Dear colleague,

When the metal covers the tip of your nanosheet stub as well as its side faces, the contact conductance in the transmission-line description is

$$G=\frac1Z\,\frac{\tanh u+h}{1+h\tanh u},$$

with

$$Z=\sqrt{\frac{\rho\rho_c}{PA}},\qquad u=\frac{L}{L_T},\qquad L_T=\sqrt{\frac{\rho_cA}{\rho P}},\qquad h=\sqrt{\frac{\rho A}{\rho_cP}}.$$

Here $L$ is the length of the stub, $A$ the area and $P$ the perimeter of its cross-section, $\rho$ its resistivity and $\rho_c$ the specific contact resistivity. I derive this below from five premises and work out what the tip adds. I then bound the difference between this formula and the three-dimensional solution, and give you the numbers for one stub.

## Premises and conventions

**1. Geometry.** The stub is a straight prism occupying $0\le x\le L$. Metal covers all its side faces and the end face at $x=L$. For a sheet of width $w$ and thickness $t$, $A=wt$ and $P=2(w+t)$.

**2. Conduction in the stub.** The current is steady and obeys the local Ohm law with a uniform, isotropic resistivity. With $\varphi$ the electrochemical potential expressed in volts and $\mathbf J$ the conventional current density,

$$\mathbf J=-\frac1\rho\nabla\varphi,\qquad \nabla\cdot\mathbf J=0 .$$

**3. The interface.** The metal is an equipotential, and I take it as the zero of $\varphi$. The interface is linear and has the same $\rho_c$, a resistance times an area, on the sides and on the tip. With $\mathbf n$ the outward normal of the stub, every covered face obeys

$$\mathbf J\cdot\mathbf n=\frac{\varphi}{\rho_c}.$$

**4. The entry plane.** The plane $x=0$, where the stub joins the rest of the sheet, is an equipotential at $\varphi=V$. The contact conductance is the current entering through this plane divided by $V$. Any resistance at $x<0$ therefore lies outside the definition. Current along $+x$ counts as positive.

**5. The line approximation.** At each $x$, the mean of $\varphi$ around the perimeter is set equal to its mean over the cross-section.

Premises 1 to 4 define a three-dimensional boundary-value problem, whose conductance I call $G_3$. Premise 5 reduces that problem to one dimension, and the conductance of the reduced problem is $G$.

## From the field equations to a line

Define the mean potential over the cross-section and the current through it:

$$v(x)=\frac1A\int\varphi\,dA,\qquad I(x)=\int J_x\,dA .$$

The cross-section does not change with $x$, so the derivative along $x$ can be taken outside the integral. Integrating the $x$ component of Ohm's law over the cross-section then gives

$$\frac{dv}{dx}=-\frac{\rho}{A}\,I. \tag{1}$$

Next take the slice between $x$ and $x+dx$. Since $\nabla\cdot\mathbf J=0$, the axial current lost across the slice equals the current leaving through its rim. By premise 3 this is $dx\oint\varphi\,dl/\rho_c$, where the integral runs around the perimeter. Premise 5 replaces $\oint\varphi\,dl$ by $Pv$, so that

$$\frac{dI}{dx}=-\frac{P}{\rho_c}\,v. \tag{2}$$

Equations (1) and (2) describe a line with series resistance $\rho/A$ and shunt conductance $P/\rho_c$, both per unit length.

Two boundary conditions complete the problem. Premise 4 fixes the potential at the entry. At the tip the outward normal points along $+x$, so integrating the interface law over the end face relates the current arriving there to the mean potential there:

$$v(0)=V,\qquad I(L)=\frac{A}{\rho_c}\,v(L). \tag{3}$$

The end face thus terminates the line with a conductance $A/\rho_c$.

## The three scales

Differentiating (1) and inserting (2) eliminates the current:

$$\frac{d^2v}{dx^2}=\frac{\rho P}{\rho_cA}\,v=\frac{v}{L_T^2}. \tag{4}$$

This defines the transfer length $L_T$. The characteristic resistance $Z$ is the series resistance of one transfer length of the stub. Substituting $L_T$ shows that it also equals the interface resistance of the side faces along one transfer length:

$$Z=\frac{\rho L_T}{A}=\frac{\rho_c}{PL_T}=\sqrt{\frac{\rho\rho_c}{PA}}. \tag{5}$$

The third quantity is the conductance of the tip in units of $1/Z$:

$$h=Z\,\frac{A}{\rho_c}=\frac{A}{PL_T}=\sqrt{\frac{\rho A}{\rho_cP}}. \tag{6}$$

The middle form shows that $h$ is also the transverse length $A/P$ divided by the transfer length. With these definitions, equation (1) and the tip condition in (3) become

$$ZI=-L_T\frac{dv}{dx},\qquad ZI(L)=h\,v(L). \tag{7}$$

## Solution

Measure the distance from the tip in transfer lengths, $s=(L-x)/L_T$. The tip is then at $s=0$ and the entry at $s=u$. Because $d/dx=-(1/L_T)\,d/ds$, equation (4) reads $d^2v/ds^2=v$, and the first relation in (7) reads $ZI=dv/ds$. The general solution is

$$v=a\cosh s+b\sinh s,\qquad ZI=a\sinh s+b\cosh s .$$

At $s=0$ these give $v=a$ and $ZI=b$. Hence $a$ is the tip potential, which I call $v_L$, and the tip condition requires $b=hv_L$. The profiles are

$$v=v_L(\cosh s+h\sinh s),\qquad I=\frac{v_L}{Z}(\sinh s+h\cosh s). \tag{8}$$

The entry condition $v=V$ at $s=u$ fixes the remaining constant:

$$v_L=\frac{V}{\cosh u+h\sinh u}. \tag{9}$$

The denominator is positive for all $u\ge0$ and $h\ge0$, so the solution exists and is unique. The conductance is the ratio of current to potential at the entry, in which $v_L$ cancels:

$$G=\frac{I(0)}{V}=\frac1Z\,\frac{\sinh u+h\cosh u}{\cosh u+h\sinh u}.$$

Dividing numerator and denominator by $\cosh u$ gives the result,

$$\boxed{\,G=\frac1Z\,\frac{\tanh u+h}{1+h\tanh u}\,} \tag{10}$$

For comparison, take the same stub with an insulated tip. Its end condition is $I(L)=0$, which is (7) with $h$ replaced by zero while $Z$ and $L_T$ keep their values. Its conductance is therefore

$$G_0=\frac{\tanh u}{Z}. \tag{11}$$

## Limits and dependence on length

For $L\to0$, equation (10) gives $G\to h/Z=A/\rho_c$, the conductance of the end face by itself. For $L\gg L_T$, $\tanh u\to1$ and $G\to1/Z$ whatever the value of $h$, so the state of the tip drops out for a long stub.

For $\rho\to0$ at fixed geometry and fixed $\rho_c$, the quantities $u$, $h$ and $Z$ all vanish as $\sqrt\rho$. Equation (10) then tends to $(u+h)/Z$. By (5) and (6), $u/Z=PL/\rho_c$ and $h/Z=A/\rho_c$, so

$$G\to\frac{PL+A}{\rho_c}.$$

This is the total covered area divided by the contact resistivity, as premise 3 requires of a stub at uniform potential.

Between the short and long limits, the derivative of (10) is

$$\frac{dG}{du}=\frac{1-h^2}{Z\,(\cosh u+h\sinh u)^2}. \tag{12}$$

For $h<1$, lengthening the stub raises $G$ from $h/Z$ towards $1/Z$. For $h>1$ it lowers $G$, because the tip then conducts better than an infinitely long line would in its place. For $h=1$ the two are equal and $G=1/Z$ at every length.

## What the tip contributes

The fraction $f$ of the current that leaves through the tip follows from (8):

$$f=\frac{I(L)}{I(0)}=\frac{h}{\sinh u+h\cosh u}. \tag{13}$$

Equation (8) also shows that $v>v_L$ for $s>0$. The current density through the sides thus exceeds that through the tip, and $f$ is smaller than the tip's share of the covered area, $A/(A+PL)$.

Subtracting (11) from (10) and using $1-\tanh^2u=1/\cosh^2u$ gives the conductance gained by covering the tip:

$$G-G_0=\frac{h}{Z\cosh^2u\,(1+h\tanh u)}>0 .$$

Write $R=1/G$ and $R_0=1/G_0$ for the two resistances. Dividing the gain by $G$ and comparing with (13) gives the fractional fall in resistance,

$$1-\frac{R}{R_0}=\frac{G-G_0}{G}=\frac{f}{\cosh u}. \tag{14}$$

The fall is smaller than $f$ by the factor $1/\cosh u$. At fixed $V$, the tip therefore carries more current than it adds to the total, and the remainder is current taken from the side faces.

For $h<1$ you can express the tip as an extra length. The addition theorem for the hyperbolic tangent turns (10) into $G=\tanh(u+\operatorname{artanh}h)/Z$. This is (11) for a longer stub:

$$G=\frac1Z\tanh\frac{L+\Delta L}{L_T},\qquad \Delta L=L_T\operatorname{artanh}h=\frac AP\left(1+\frac{h^2}{3}+\dots\right). \tag{15}$$

The last form uses $L_Th=A/P$ and the power series of $\operatorname{artanh}h$. Its leading term $A/P$ is the length of side wall that has the same area as the tip. Since $\Delta L$ does not depend on $L$, covering the tip shifts your whole curve of conductance against stub length by $\Delta L$ towards shorter lengths.

The tip also affects the contact resistivity you would extract from a measurement. Suppose you know $\rho$ and the dimensions, measure $G$ on a stub with a covered tip, and interpret it with (11). By (5), $1/Z=Au/(\rho L)$, so (11) can be written $G_0=(A/\rho L)\,u\tanh u$. You would then find an apparent value $u_a$ and, because $u^2$ is proportional to $1/\rho_c$, an apparent contact resistivity $\rho_{c,a}$, given by

$$u_a\tanh u_a=\frac{\rho LG}{A},\qquad \rho_{c,a}=\rho_c\left(\frac{u}{u_a}\right)^2. \tag{16}$$

The function $u\tanh u$ increases with $u$, and $G>G_0$, so $u_a>u$. Leaving the tip out of the analysis makes the contact resistivity come out too low.

## How far the line result can lie from the three-dimensional one

I now drop premise 5 and bound $G_3$ from both sides. Let $\Omega$ be the volume of the stub and $S$ its covered surface, sides and tip together. Take any divergence-free field $\mathbf K$ that carries a current $I_K$ in through the entry plane, and any function $\psi$ with a constant value $\psi_0$ on that plane. The divergence theorem applied to $\psi\mathbf K$ gives

$$\psi_0I_K=\int_S\psi\,\mathbf K\cdot\mathbf n\,dS-\int_\Omega\mathbf K\cdot\nabla\psi\,d\Omega. \tag{17}$$

Define two non-negative quantities with the dimension of power, one for a trial potential and one for a trial current:

$$W[\psi]=\frac1\rho\int_\Omega|\nabla\psi|^2d\Omega+\frac1{\rho_c}\int_S\psi^2dS,$$

$$D[\mathbf K]=\rho\int_\Omega|\mathbf K|^2d\Omega+\rho_c\int_S(\mathbf K\cdot\mathbf n)^2dS .$$

From here on $\varphi$ and $\mathbf J$ denote the three-dimensional solution, while $v$ and $I$ denote the line solution (8). Putting $\psi=\varphi$ and $\mathbf K=\mathbf J$ in (17), and using premises 2 to 4, gives $W[\varphi]=G_3V^2$.

**Upper bound.** Write $v=\varphi+\eta$. Both $v$ and $\varphi$ equal $V$ on the entry plane, so $\eta$ vanishes there. The cross term in $W[\varphi+\eta]$ is twice the right side of (17) with $\psi=\eta$ and $\mathbf K=\mathbf J$, and it is zero because $\psi_0=0$. Hence

$$W[v]=W[\varphi]+W[\eta]\ge G_3V^2 .$$

To evaluate $W[v]$, note that (1) and (2) imply

$$-\frac{d(vI)}{dx}=\frac{\rho I^2}{A}+\frac{Pv^2}{\rho_c}.$$

Integrate this from $0$ to $L$ and use (3) for the term at the tip:

$$GV^2=\int_0^L\left(\frac{\rho I^2}{A}+\frac{Pv^2}{\rho_c}\right)dx+\frac{Av_L^2}{\rho_c}. \tag{18}$$

By (1), $\rho I^2/A=(A/\rho)(dv/dx)^2$. The three terms on the right are therefore the volume, side and tip parts of $W[v]$. Thus $W[v]=GV^2$, and $G_3\le G$ for any shape of cross-section.

The argument carries over to an insulated tip if the end face is removed from $S$, since $\mathbf J$ does not cross that face. The three-dimensional conductance of the stub with an insulated tip is consequently at most $G_0$.

**Lower bound.** Take the rectangular sheet, with $|y|\le w/2$ and $|z|\le t/2$, and build a trial current from the line solution:

$$K_x=\frac{I(x)}{A},\qquad K_y=\frac{2y}{w}\,\frac{v(x)}{\rho_c},\qquad K_z=\frac{2z}{t}\,\frac{v(x)}{\rho_c}.$$

Since $2/w+2/t=P/A$, its divergence is $(dI/dx+Pv/\rho_c)/A$, which vanishes by (2). It carries the current $I_K=GV$ in through the entry plane. Its outward normal component is $v/\rho_c$ on each side face and, by (3), $v_L/\rho_c$ on the tip.

The axial component and the two surface terms of $D[\mathbf K]$ then reproduce the three terms of (18). The transverse components add a further term. The means of $(2y/w)^2$ and $(2z/t)^2$ over the cross-section are each $1/3$, so this term, per unit length, is

$$\frac23\,\frac{\rho Av^2}{\rho_c^2}=\frac23h^2\,\frac{Pv^2}{\rho_c}.$$

The integral of $Pv^2/\rho_c$ is one of the non-negative terms of (18) and cannot exceed their sum. Therefore

$$D[\mathbf K]=GV^2+\frac23h^2\int_0^L\frac{Pv^2}{\rho_c}\,dx\le\left(1+\frac23h^2\right)GV^2 .$$

Now put $\psi=\varphi$ and this $\mathbf K$ in (17). The left side is $GV^2$. The Cauchy–Schwarz inequality, applied to the volume and surface integrals together, bounds the square of the right side by $W[\varphi]\,D[\mathbf K]$:

$$(GV^2)^2\le G_3V^2\left(1+\frac23h^2\right)GV^2 .$$

Cancelling $GV^4$ and adding the upper bound gives

$$\frac{G}{1+\frac23h^2}\le G_3\le G. \tag{19}$$

Under premises 1 to 4, the three-dimensional resistance of a rectangular stub thus exceeds $R$ by a fraction of at most $2h^2/3$, at any length and any ratio of width to thickness. The parameter $h$ that measures the conductance of the tip also controls the error of premise 5, and $2h^2/3\ll1$ is a sufficient condition for using (10) in place of $G_3$.

## One stub in numbers

Take a sheet of width 30 nm and thickness 5 nm, with a stub of length 5 nm covered on its four sides and its tip. I assume a resistivity of 5 × 10⁻⁴ Ω cm and a specific contact resistivity of 10⁻⁹ Ω cm². Both are parameters of a model doped semiconductor and its contact, so the results below belong to that model.

| Quantity | Value |
|---|---|
| Cross-section $A$ | 150 nm² |
| Perimeter $P$ | 70 nm |
| Transfer length $L_T$ | 6.55 nm |
| Characteristic resistance $Z$ | 218 Ω |
| Reduced length $u$ | 0.764 |
| Tip parameter $h$ | 0.327 |
| Resistance with covered tip, $R$, from (10) | 272 Ω |
| Resistance with insulated tip, $R_0$, from (11) | 339 Ω |

The tip makes up 30 % of the covered area and, by (13), carries 25.8 % of the current. By (14), covering it lowers the resistance by 19.8 %. Since $h<1$, equation (15) applies: the tip is worth an extra length of 2.22 nm, against 2.14 nm from the leading term $A/P$.

If you analysed the resistance $R$ with the formula for an insulated tip, equation (16) would return a contact resistivity of 7.67 × 10⁻¹⁰ Ω cm². That is 23.3 % below the value put into the model.

For this stub $2h^2/3$ is 7.14 %, so (19) places the three-dimensional resistance between 272 Ω and 292 Ω. With an insulated tip, the three-dimensional resistance is at least 339 Ω. The two ranges do not overlap, and even without premise 5, covering the tip lowers the resistance of this model stub by at least 14 %.

By (15), covering the tip shifts the curve of conductance against length by $\Delta L$, here 2.22 nm, towards shorter stubs, as you can see in the plot of $G$ and $G_0$ for the same cross-section, $\rho$ and $\rho_c$. The three-dimensional conductance with a covered tip lies between $G$ and the lower bound from (19), which is above $G_0$ for short stubs, including the marked one of length 5 nm. For longer stubs $G$ and $G_0$ both approach $1/Z$, and the gain from the tip becomes smaller than the gap between the bounds.

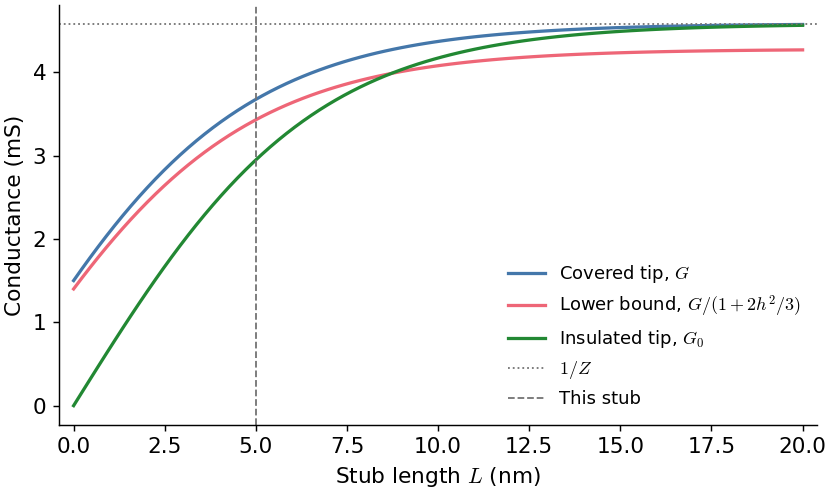

With best wishes from your colleague in theory